# Reading a radical's surface velocity from a batch of ashed wafers

**Lecturer.** Resist-coated wafers stand in a batch $\mathrm{O_2}$ asher, coaxial and equally spaced. Oxygen atoms enter each gap at its rim. Both faces of every wafer carry the same resist, and resist still covers them when the run stops. These values for a wafer inside the stack are made for the exercise and rounded as data are:

| Quantity | Value |
|---|---|
| Wafer radius $a$ | 100 mm |
| Gap $H$ between facing surfaces | 10 mm |
| Resist removed at the edge, $\Delta_a$ | 622 nm |
| Resist removed at the centre, $\Delta_0$ | 398 nm |
| Area-mean removal from weighing, $\Delta_m$ | 509 nm |

Each removal has a standard error $\sigma$ of 6 nm, and the gap has a relative standard error $s_H$ of 1 %. The errors are independent, and $a$ is taken as known. How fast does the resist consume atoms?

**Student.** That can't be answered. I don't know the atom density at the rim, the resist volume removed per atom, or the diffusion coefficient.

**Lecturer.** Then let's see which unknowns cancel. Define the surface velocity $k$ by saying that each face consumes $kn$ atoms per area and time, where $n$ is the local atom density. If a volume $Y$ of resist leaves per consumed atom, a run of length $t$ removes $\Delta(r)=Yk\,n(r)\,t$. With $Y$ and $k$ uniform over an isothermal wafer and $n$ steady,

$$\frac{\Delta_0}{\Delta_a}=\frac{n(0)}{n(a)} .$$

The rim density, $Y$ and $t$ have gone.

## The model

**Student.** You still need $n(r)$.

**Lecturer.** Let the atoms move by diffusion with constant coefficient $D$, without gas flow or gas-phase loss in the gap. Take $n$ as uniform across $H$ for now. A ring between $r$ and $r+dr$ gains $2\pi HD\,(r n')'\,dr$ by diffusion and loses $2\cdot kn\cdot 2\pi r\,dr$ to its two faces. In the steady state

$$\frac1r\frac{d}{dr}\left(r\frac{dn}{dr}\right)=\frac{\phi^2}{a^2}\,n,\qquad \phi^2=\frac{2ka^2}{DH}.$$

The solution that stays finite at $r=0$ is

$$\frac{n(r)}{n(a)}=\frac{I_0(\phi r/a)}{I_0(\phi)},$$

with $I_0$ and $I_1=I_0'$ the modified Bessel functions.

**Student.** Why the 2? A wafer is usually coated on one side.

**Lecturer.** Here both sides are coated. For faces with velocities $k_1$ and $k_2$, the same balance has $k_1+k_2$ in place of $2k$. The profile therefore yields the sum, and the equal coatings let us halve it.

## The inversion

**Student.** Then at $r=0$ we have $I_0(\phi)=\Delta_a/\Delta_0$, which is 1.563. I'd use $I_0\approx1+\phi^2/4$ and be done.

**Lecturer.** Try it. The omitted terms of the series are positive, so your $\phi^2$ comes out too large. Solving the full equation gives $\phi=$ 1.411. The root is unique because $I_0$ rises steadily from 1 for $\phi>0$. Your shortcut overstates $\phi^2$ by 13 %. From the definition of $\phi$,

$$\frac kD=\frac{\phi^2H}{2a^2},$$

which is 0.995 m⁻¹.

**Student.** But you took $n$ as uniform across the gap. If the faces consume atoms, there must be a gradient towards them.

**Lecturer.** Correct, so put it in. Measure $z$ from the midplane and try $n\propto\cos(\mu z)\,I_0(\mu r)$. The radial part of the Laplacian gives $+\mu^2n$ and the axial part $-\mu^2n$, so steady diffusion is satisfied. At the face $z=H/2$, the condition $-D\,\partial n/\partial z=kn$ becomes

$$\frac kD=\mu\tan\frac{\mu H}{2}.$$

Take the density at the rim to have this same cosine shape. Along a face the profile is again $I_0(\mu r)/I_0(\mu a)$, so the data give $\mu a=\phi$ as before. What changes is $k/D$, which grows by the factor $\tan x/x$ with $x=\phi H/(2a)$. That raises it by 0.17 %. Keep this number until we have the error.

## How the errors carry through

**Student.** The error is easy. The edge removal is good to 0.96 %, so $k/D$ is too.

**Lecturer.** Differentiate before you claim that. Write $q=I_1(\phi)/I_0(\phi)$. The logarithm of $I_0(\phi)=\Delta_a/\Delta_0$ gives

$$q\,d\phi=\frac{d\Delta_a}{\Delta_a}-\frac{d\Delta_0}{\Delta_0}.$$

For independent errors, to first order,

$$\sigma_\phi=\frac{\sigma}{q}\sqrt{\frac1{\Delta_a^2}+\frac1{\Delta_0^2}} ,$$

which is 0.031. Since $k/D$ goes as $\phi^2H$,

$$\left(\frac{\sigma_{k/D}}{k/D}\right)^2=\left(\frac{2\sigma_\phi}{\phi}\right)^2+s_H^2 .$$

The thicknesses contribute 4.4 % and the gap 1 %, together 4.5 %. So $k/D$ is 0.995 ± 0.045 m⁻¹.

**Student.** Then the gradient across the gap is smaller than the error, but my series shortcut isn't.

**Lecturer.** Yes. The shortcut's bias is more than twice the standard error.

**Student.** And $k$ itself?

**Lecturer.** The ratio $\Delta_0/\Delta_a$ depends on $k$ and $D$ through $k/D$, so doubling both leaves it unchanged. You need $D$ from elsewhere. With an assumed $D$ of 200 cm²/s, the model's $k$ is 1.99 ± 0.09 cm/s. This error contains no allowance for $D$. A relative change in $D$ shifts $k$ by the same fraction.

## Does the weighing agree?

**Student.** You fitted one parameter to one ratio. Any curve through two points would do that. I could draw a straight line from centre to edge.

**Lecturer.** That's what the third measurement is for. Because $(uI_1(u))'=uI_0(u)$, the model's mean-to-edge ratio is

$$\eta=\frac{2}{a^2}\int_0^a\frac{I_0(\phi r/a)}{I_0(\phi)}\,r\,dr=\frac{2I_1(\phi)}{\phi I_0(\phi)} .$$

It equals 0.813, so the predicted mean $\Delta_p=\eta\Delta_a$ is 505.5 nm. The weighing gave 509 nm.

**Student.** Close, but the prediction has an error too, and $\Delta_a$ enters it twice.

**Lecturer.** So we track it through both routes. With $I_1'=I_0-I_1/\phi$ we get $q'=1-q/\phi-q^2$, and hence

$$g=\frac{d\ln\eta}{d\ln I_0}=\frac1{q^2}-\frac{2}{\phi q}-1 .$$

Since $\ln I_0=\ln\Delta_a-\ln\Delta_0$,

$$\frac{d\Delta_p}{\Delta_p}=(1+g)\frac{d\Delta_a}{\Delta_a}-g\,\frac{d\Delta_0}{\Delta_0}.$$

Here $g=$ -0.430, and adding the two terms in quadrature gives the prediction a standard error of 4.3 nm. Combined with the weighing error, the difference has a standard error of 7.4 nm. The observed difference of 3.5 nm lies within it.

**Student.** And my straight line?

**Lecturer.** Its area mean is $(\Delta_0+2\Delta_a)/3$, or 547.3 nm. The difference from the weighing has standard error $\sigma\sqrt{1/9+4/9+1}$, and it amounts to 5.1 standard errors. The line is in poor agreement with the data.

**Student.** A parabola, then.

**Lecturer.** Its mean is $(\Delta_0+\Delta_a)/2$, or 510.0 nm, which also agrees with the weighing within one standard error. The weighing supports the model's mean, but it doesn't single out the Bessel profile. That profile rests on the premises of the balance.

## Which gap would measure it best?

**Student.** Stronger depletion means a clearer signal. I'd repeat the run with a gap of 1 mm.

**Lecturer.** Let's compute that before you order spacers. Keep $k$, $D$, the edge removal, $\sigma$ and $s_H$ the same, and put $\Delta_0=\Delta_a/I_0$ into the thickness part of the error:

$$\frac{2\sigma_\phi}{\phi}=\frac{\sigma}{\Delta_a}\,f(\phi),\qquad f(\phi)=\frac{2I_0\sqrt{1+I_0^2}}{\phi I_1}.$$

At your gap $\phi$ is 4.46, and the thickness part is 8.3 %, worse than the 4.4 % we have now.

**Student.** Because so little is removed at the centre?

**Lecturer.** Yes. The model predicts 37 nm there, with the same absolute error $\sigma$. At the other extreme, a wide gap makes $\phi$ small and the two removals nearly equal, so $f$ grows as $4\sqrt2/\phi^2$. Between them,

$$\frac{d\ln f}{d\phi}=\frac1q\left[q^2\left(1+\frac{I_0^2}{1+I_0^2}\right)-1\right].$$

**Student.** How do you know there's a single minimum?

**Lecturer.** $I_0(\phi)$ is the average of $e^{\phi\cos\theta}$ over all angles $\theta$. Therefore $q=(\ln I_0)'$ is the mean of $\cos\theta$ with weight $e^{\phi\cos\theta}$, and $q'$ is its variance, which is positive. So $q$ rises from 0 towards 1, and $I_0^2/(1+I_0^2)$ rises from $1/2$ towards 1. The bracket climbs from $-1$ towards $+1$ and crosses zero once, from below. That crossing is the minimum of $f$.

It lies at $\phi=$ 2.21. As $\phi^2\propto1/H$ at fixed $k/D$, the corresponding gap is 4.1 mm. The thickness part falls to 3.4 %, and with the gap error the total is 3.5 %, compared with 4.5 % in the present run.

Both error curves are lowest at the same gap and rise towards narrower and wider ones. They show the thickness part and the total relative standard error of $k/D$ against $H$, with $k/D$ held at 0.995 m⁻¹, $a$ at 100 mm, $\Delta_a$ at 622 nm, $\sigma$ at 6 nm and $s_H$ at 1 %.

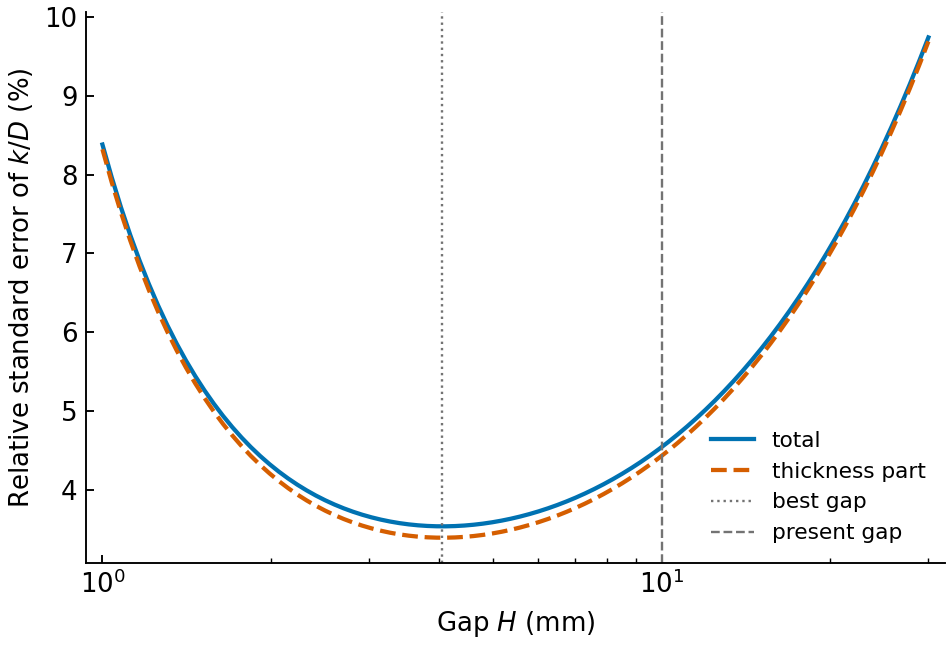

